\section*{Question}

\textbf{When does hot-carrier damage peak at the energy $qV$?}

I am modelling bond breaking in a short-channel transistor at 400 K. The potential drop $V$ along the channel can give a carrier an energy $qV$, so I let the carrier distribution fall as $e^{-E/kT_e}$ up to a knee at $E=qV$ and as $e^{-E/kT}$ beyond it. Here $T_e$ is a carrier temperature set by the peak field and $T$ is the lattice temperature. My damage cross-section rises as $(E-E_{\rm th})^p$ above a threshold $E_{\rm th}$.

Under what condition does the product of the two peak right at the knee, so that the damage energy is set by the voltage instead of the field? Can I see this in a model with a handful of levels? And what does the wider thermal tail at 400 K change, compared with 300 K?

\section*{Answer}

The product peaks at the knee if and only if
\begin{equation}
p\,kT\;\le\;qV-E_{\rm th}\;\le\;p\,kT_e .
\label{eq:window}
\end{equation}
The two inequalities come from two comparisons, of the knee with the energies just below it and with those just above it. Three levels are enough to make both comparisons in closed form, so I solve that model first and then set it against the continuous distribution.

\subsection*{Premises and notation}

Let $q$ be the elementary charge and $k$ Boltzmann's constant, and measure the carrier energy $E$ from the band edge. Write
\begin{equation}
a=kT_e,\qquad b=kT,\qquad \Delta=qV-E_{\rm th},
\end{equation}
and assume $a>b>0$, $p>0$, $E_{\rm th}>0$ and $\Delta>0$. The distribution is continuous at the knee:
\begin{equation}
f(E)=f_0\times
\begin{cases}
e^{-E/a}, & E\le qV,\\
e^{-qV/a}\,e^{-(E-qV)/b}, & E>qV .
\end{cases}
\label{eq:f}
\end{equation}
I take $f$ to be the carrier flux per unit energy that reaches the bonds, so that it already contains the density of states and the velocity. Bond breaking is assumed to leave $f$ unchanged. The damage rate is
\begin{equation}
R=C\int_{E_{\rm th}}^{\infty} f(E)\,(E-E_{\rm th})^p\,dE ,
\label{eq:rate}
\end{equation}
with a constant $C$. By the \emph{damage energy} $E^*$ I mean the position of the maximum of this integrand.

\subsection*{Three levels with a knee}

A knee is a change between two slopes. Each slope needs a pair of levels, and two pairs can share one level, so three is the smallest number that will do. Place the levels at
\begin{equation}
E_i=qV+i\,\delta,\qquad i=-1,0,1,
\end{equation}
with a spacing $0<\delta<qV$, and call their populations $n_i$.

Let the lattice move carriers between neighbouring levels by absorption and emission of a phonon of energy $\delta$. The upward rate is $\nu N$ and the downward rate is $\nu(N+1)$, where $\nu$ is a rate constant and $N=1/(e^{\delta/b}-1)$ is the Bose occupation. Let the field add a rate $g>0$, equal in both directions and increasing with the peak field, on the lower link. It adds nothing on the upper link, which is how the model expresses that the field supplies no energy beyond $qV$. The net upward currents on the two links are
\begin{equation}
\begin{aligned}
j_{\rm lo}&=(\nu N+g)\,n_{-1}-\bigl[\nu(N+1)+g\bigr]\,n_0,\\
j_{\rm up}&=\nu N\,n_0-\nu(N+1)\,n_1 ,
\end{aligned}
\end{equation}
and the populations obey $\dot n_{-1}=-j_{\rm lo}$, $\dot n_0=j_{\rm lo}-j_{\rm up}$ and $\dot n_1=j_{\rm up}$. In the steady state both currents vanish, which gives
\begin{equation}
\frac{n_0}{n_{-1}}=\frac{N+g/\nu}{N+1+g/\nu}\equiv e^{-\delta/a},
\qquad
\frac{n_1}{n_0}=\frac{N}{N+1}=e^{-\delta/b}.
\label{eq:pop}
\end{equation}
The first relation defines the carrier temperature of the model, and it can be rearranged to
\begin{equation}
\frac{g}{\nu}=\frac{1}{e^{\delta/a}-1}-\frac{1}{e^{\delta/b}-1}.
\label{eq:g}
\end{equation}
As $g$ grows from zero, $T_e$ rises monotonically from $T$, so the peak field enters the populations through $T_e$. By \eqref{eq:pop}, the three populations are proportional to the values of \eqref{eq:f} at the three energies.

\subsection*{Which level does the most damage?}

Level $i$ contributes to the damage in proportion to
\begin{equation}
w_i=n_i\,(\Delta+i\,\delta)^p ,
\end{equation}
with $w_i=0$ for a level at or below threshold. For $\Delta>\delta$ all three levels contribute, and
\begin{equation}
\frac{w_{-1}}{w_0}=e^{\delta/a}\left(1-\frac{\delta}{\Delta}\right)^{p},
\qquad
\frac{w_{1}}{w_0}=e^{-\delta/b}\left(1+\frac{\delta}{\Delta}\right)^{p}.
\label{eq:ratios}
\end{equation}
A step down from the knee gains population and loses cross-section, and a step up does the reverse. The knee level leads when both steps are net losses.

Take the $p$-th root of each ratio. The condition $w_1<w_0$ becomes $1+\delta/\Delta<e^{\delta/(pb)}$, which is a lower bound on $\Delta$. The condition $w_{-1}<w_0$ becomes $1-\delta/\Delta<e^{-\delta/(pa)}$, which is an upper bound. Together they read
\begin{equation}
\Delta_{\rm lo}<\Delta<\Delta_{\rm hi},\qquad
\Delta_{\rm lo}=\frac{\delta}{e^{\delta/(pb)}-1},\qquad
\Delta_{\rm hi}=\frac{\delta}{1-e^{-\delta/(pa)}} .
\label{eq:ladder}
\end{equation}
This result also covers $0<\Delta\le\delta$. In that case $w_{-1}=0$, and the upper bound is met because $\Delta_{\rm hi}>\delta$.

For $y>0$ we have $e^y-1>y$ and $1-e^{-y}<y$, so the edges are ordered as
\begin{equation}
\Delta_{\rm lo}<pb<pa<\Delta_{\rm hi}.
\label{eq:order}
\end{equation}
There are therefore three regimes. For $\Delta<\Delta_{\rm lo}$ the weights rise along the ladder and the upper level leads. Between the edges the knee level leads. For $\Delta>\Delta_{\rm hi}$ the weights fall along the ladder and the lower level leads.

Now vary the spacing, adjusting $g$ by \eqref{eq:g} to keep $T_e$ fixed. Expanding the edges in $\delta$ gives
\begin{equation}
\begin{aligned}
\Delta_{\rm lo}&=pb-\frac{\delta}{2}+\frac{\delta^2}{12\,pb}+O(\delta^4),\\
\Delta_{\rm hi}&=pa+\frac{\delta}{2}+\frac{\delta^2}{12\,pa}+O(\delta^4).
\end{aligned}
\label{eq:series}
\end{equation}
If $pb\le\Delta\le pa$, the ordering \eqref{eq:order} shows that the knee level leads at every spacing. If $\Delta$ lies outside this interval, \eqref{eq:series} shows that a neighbour overtakes it once the spacing is small enough. Hence \emph{the knee level leads for every spacing if and only if \eqref{eq:window} holds}.

\subsection*{Comparison with the continuous distribution}

Put $x=E-E_{\rm th}$. The logarithmic slope of the integrand in \eqref{eq:rate} is
\begin{equation}
s(x)=\frac{d}{dx}\ln\bigl(f\,x^p\bigr)=
\begin{cases}
p/x-1/a, & 0<x<\Delta,\\
p/x-1/b, & x>\Delta .
\end{cases}
\label{eq:slope}
\end{equation}
It decreases on each branch, and it jumps downward at the knee because $b<a$. It is positive at small $x$ and negative at large $x$, so it changes sign once and the integrand has a single maximum.

The sign change falls on the knee when the slope just below is non-negative and the slope just above is non-positive. These conditions are $p/\Delta\ge1/a$ and $p/\Delta\le1/b$, which is \eqref{eq:window} again. Otherwise the slope passes through zero on one of the smooth branches, at $x=pb$ in the tail or at $x=pa$ below the knee. The damage energy is thus
\begin{equation}
E^*=
\begin{cases}
E_{\rm th}+p\,kT, & \Delta<p\,kT,\\
qV, & p\,kT\le\Delta\le p\,kT_e,\\
E_{\rm th}+p\,kT_e, & \Delta>p\,kT_e .
\end{cases}
\label{eq:peak}
\end{equation}
In the first regime the lattice temperature sets the damage energy, and in the third the peak field sets it through $T_e$. In the middle regime $\partial E^*/\partial V=q$ and $\partial E^*/\partial T_e=0$. If $T_e$ itself changes with the bias, $E^*=qV$ continues to hold as long as \eqref{eq:window} is satisfied with the value of $T_e$ at that bias.

The two calculations are connected by
\begin{equation}
\ln\frac{w_0}{w_{-1}}=\int_{\Delta-\delta}^{\Delta}s(x)\,dx,
\qquad
\ln\frac{w_1}{w_0}=\int_{\Delta}^{\Delta+\delta}s(x)\,dx ,
\end{equation}
for $\Delta>\delta$. The ladder tests the sign of the slope averaged over a link, whereas the continuum tests it next to the knee. The midpoint of each link lies $\delta/2$ from the knee, which accounts for the terms $\mp\delta/2$ in \eqref{eq:series}. Outside its window the ladder tells on which side of the knee the maximum lies, and \eqref{eq:peak} supplies its position.

\subsection*{Numbers at 400 K}

Take a model device with the assumed parameters $E_{\rm th}=1.0$ eV, $p=4$, $T_e=3000$ K and $\delta=60$ meV. All numbers below are results of this model. The two energy scales are $kT=34.5$ meV and $kT_e=259$ meV, and \eqref{eq:g} gives $g/\nu=3.62$.

The three-level condition \eqref{eq:ladder} puts the knee level in the lead for voltages between 1.110 V and 2.064 V. The continuum condition \eqref{eq:window} gives the narrower range from 1.138 V to 2.034 V. The table lists the ratios \eqref{eq:ratios} and the damage energy \eqref{eq:peak} at five voltages, with $T_e$ held fixed.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ (V) & $w_{-1}/w_0$ & $w_1/w_0$ & leading level & $E^*$ (eV)\\
\hline
1.08 & 0.005 & 1.645 & upper & 1.138\\
1.12 & 0.079 & 0.888 & knee & 1.138\\
1.30 & 0.517 & 0.364 & knee & 1.300\\
1.50 & 0.756 & 0.276 & knee & 1.500\\
2.50 & 1.071 & 0.205 & lower & 2.034\\
\hline
\end{tabular}
\end{center}

In the first row both calculations put the maximum above the knee, in the third and fourth both put it at the knee, and in the last both put it below. The second row lies between $\Delta_{\rm lo}$ and $p\,kT$. There the continuum maximum is 17.9 meV above the knee, less than one level spacing, and the knee level still outweighs the upper one.

\subsection*{What the wider tail changes}

At fixed $T_e$, the lattice temperature enters \eqref{eq:window} through the lower edge, and the window has the width $pk(T_e-T)/q$ in voltage. A wider tail makes a step beyond the knee cost less population. The knee must then lie further above threshold, where the relative growth $p/\Delta$ of the cross-section is smaller, in order to remain the maximum.

Warming the model device from 300 K to 400 K moves the lower edge from 1.103 V to 1.138 V and narrows the window by 34.5 mV. A bias of 1.12 V is therefore inside the window at 300 K and outside it at 400 K, where the maximum has moved into the thermal tail. In the limit $T\to T_e$ the window closes and the knee in \eqref{eq:f} disappears.

\subsection*{What still depends on the field}

Condition \eqref{eq:window} fixes the position of the maximum. To find the area under the integrand, split \eqref{eq:rate} at the knee and define
\begin{equation}
\begin{aligned}
J_m^{<}&=\int_0^{\Delta}x^m e^{-x/a}\,dx
=a^{m+1}\,\gamma(m+1,\Delta/a),\\
J_m^{>}&=\int_{\Delta}^{\infty}x^m e^{-\Delta/a-(x-\Delta)/b}\,dx
=b^{m+1}e^{\Delta/b-\Delta/a}\,\Gamma(m+1,\Delta/b),
\end{aligned}
\end{equation}
where $\gamma$ and $\Gamma$ are the lower and upper incomplete gamma functions. With $J_m=J_m^{<}+J_m^{>}$, the rate and the mean energy of the damaging carriers are
\begin{equation}
R=Cf_0\,e^{-E_{\rm th}/a}J_p,
\qquad
\langle E\rangle=E_{\rm th}+\frac{J_{p+1}}{J_p},
\end{equation}
where angle brackets denote an average weighted with the integrand of \eqref{eq:rate}.

Hold $f_0$ and $T$ fixed. Raising $qV$ at fixed $T_e$ leaves $\ln f$ unchanged below the knee and raises it at the rate $1/b-1/a$ above the knee. Raising $\ln T_e$ at fixed $V$ raises $\ln f$ at the rate $\min(E,qV)/a$. Averaging these two derivatives gives
\begin{equation}
\frac{\partial\ln R}{\partial V}=q\left(\frac1b-\frac1a\right)\frac{J_p^{>}}{J_p},
\qquad
\frac{\partial\ln R}{\partial\ln T_e}=\frac{\langle\min(E,qV)\rangle}{a}>\frac{E_{\rm th}}{a}.
\label{eq:sens}
\end{equation}
At 1.50 V and 400 K the tail carries a fraction $J_p^{>}/J_p=0.243$ of the damage, and the two derivatives are 6.11 per volt and 5.49.

To represent a weaker and a stronger peak field, assume also $T_e=2000$ K and $T_e=4000$ K. The bias 1.50 V lies inside the window for all three carrier temperatures, and 2.50 V lies above it for all three. In the table, $R_{\rm ref}$ is the rate at 1.50 V and $T_e=3000$ K.

\begin{center}
\begin{tabular}{c|ccc|c}
\hline
 & $E^*$ (eV) & $\langle E\rangle$ (eV) & $R/R_{\rm ref}$ & $E^*$ (eV)\\
$T_e$ (K) & at 1.50 V & at 1.50 V & at 1.50 V & at 2.50 V\\
\hline
2000 & 1.500 & 1.414 & 0.0651 & 1.689\\
3000 & 1.500 & 1.431 & 1 & 2.034\\
4000 & 1.500 & 1.438 & 3.96 & 2.379\\
\hline
\end{tabular}
\end{center}

Above the window, this change of carrier temperature moves the damage energy by 0.689 eV. Inside the window it moves the mean energy by 24.3 meV and multiplies the rate by 60.8, while the maximum stays at $qV$. Within \eqref{eq:window}, the damage energy therefore follows the available voltage, and the rate depends on both the voltage and the field according to \eqref{eq:sens}.

The damage energy $E^*$ of \eqref{eq:peak} is plotted against $V$ for the three carrier temperatures, with $T=400$ K, $E_{\rm th}=1.0$ eV and $p=4$ held fixed; the vertical lines mark the window for $T_e=3000$ K. All three curves stay at $E_{\rm th}+p\,kT$ up to 1.138 V and then rise together along $E^*=qV$. Each levels off at its own value $E_{\rm th}+p\,kT_e$, so a stronger field extends the range in which the voltage sets the damage energy.

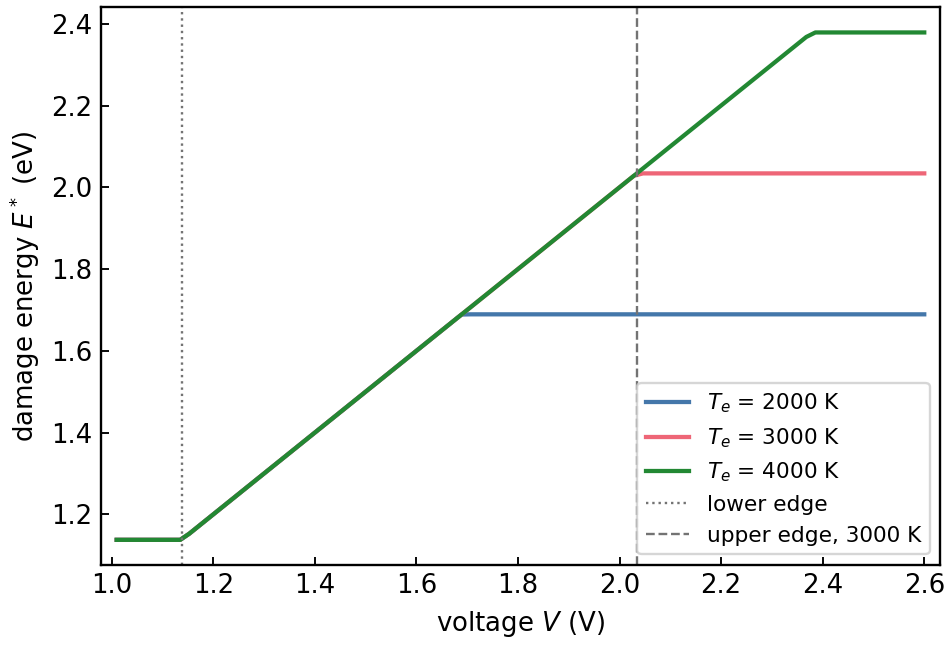

